An electron at the Fermi energy of a metal meets a dielectric film as a barrier of height $\varphi$. A voltage $V$ across the film, of thickness $t$, tilts the top of this barrier, so that at the far side only $\varphi - eV$ is left. Let $D$ be the probability of tunnelling through. In the WKB approximation, with a uniform field and no image force, $\ln(1/D)$ is an integral over the tilted barrier divided by the field. Multiplying by $V$ removes that division and leaves a quantity whose shape carries the properties of the film.

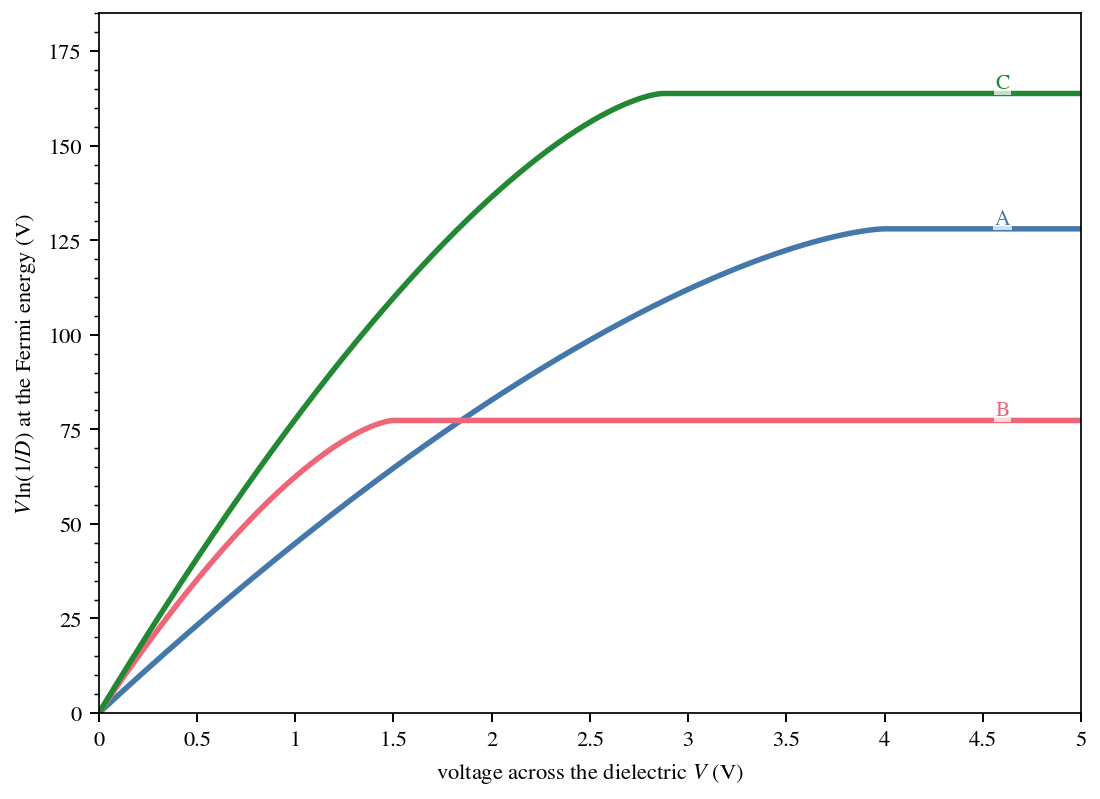

The three curves are calculated for three model films. The tunnelling mass is 0.38 electron masses in each, but the barrier heights and thicknesses differ and are not marked. Both can be recovered.

Start with the slope. While the far side still stands above the electron's energy,

$$\frac{\mathrm{d}}{\mathrm{d}V}\left[V\ln\frac{1}{D}\right] \propto t\,\sqrt{\varphi - eV}.$$

The slope thus senses the barrier at one place only, the far side. It vanishes when the barrier there has been pulled down to the electron's energy. From then on the electron leaves the barrier inside the film, and the curve stays level. The voltage at which a curve becomes flat, read in volts, is therefore the barrier height in electronvolts.

Because the slope fades as a square root, the curve joins its plateau without a kink, and the joining point can be hard to fix by eye. A ruler gives a second reading. Lay it along the curve's tangent at the origin and note the voltage at which it reaches the height of the plateau. That voltage is two thirds of the one sought, whatever the film.

The height of the plateau, $P$, now yields the thickness. With $P$ in volts, $t$ in nanometres and $\varphi$ in electronvolts,

$$P = 4.21\,t\,\varphi^{3/2}, \qquad\text{so}\qquad t = \frac{P}{4.21\,\varphi^{3/2}}.$$

Read the two numbers for curve A and insert them: the film is 3.8 nm thick. Do the same for B, whose plateau is the lowest of the three, and the result is 10 nm. Curve C, with the highest plateau, belongs to a film of about 8 nm. The thickest film has the lowest plateau because its barrier is so low. Compared with C, film B is 1.25 times as thick, but its $\varphi^{3/2}$ is 2.6 times smaller; compared with A, the two factors are 2.6 and 4.4.

The recovered parameters also explain the right-hand edge of the figure. Once a curve is flat, the electron tunnels only over the distance $t\varphi/(eV)$, the part of the film in which the barrier still lies above its energy. At 5 V this gives

$$\text{A: } \frac{3.8 \times 4.0}{5} \approx 3.0\ \text{nm}, \qquad \text{B: } \frac{10 \times 1.5}{5} = 3.0\ \text{nm}.$$

The paths are practically equal, although one film is more than twice as thick as the other. Yet the plateaus of A and B are far apart. Over equal paths through triangular barriers, $\ln(1/D)$ grows as $\sqrt{\varphi}$, and $\sqrt{4.0/1.5} \approx 1.6$. Compare this with the ratio of the two plateau heights: the gap between the curves is almost entirely the effect of barrier height. To the left of their crossing the order is reversed, and there the thicker film is the less transparent one.

One parameter had to be known beforehand. The tunnelling mass $m$ enters only through the product $t\sqrt{m}$, which stretches a curve vertically and leaves the start of its plateau in place. A film of twice the thickness and a quarter of the mass would draw exactly the same line. The barrier height follows from the shape alone; the thickness needs the mass, or the mass needs an independent measurement of the thickness.

The calculation behind this took 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
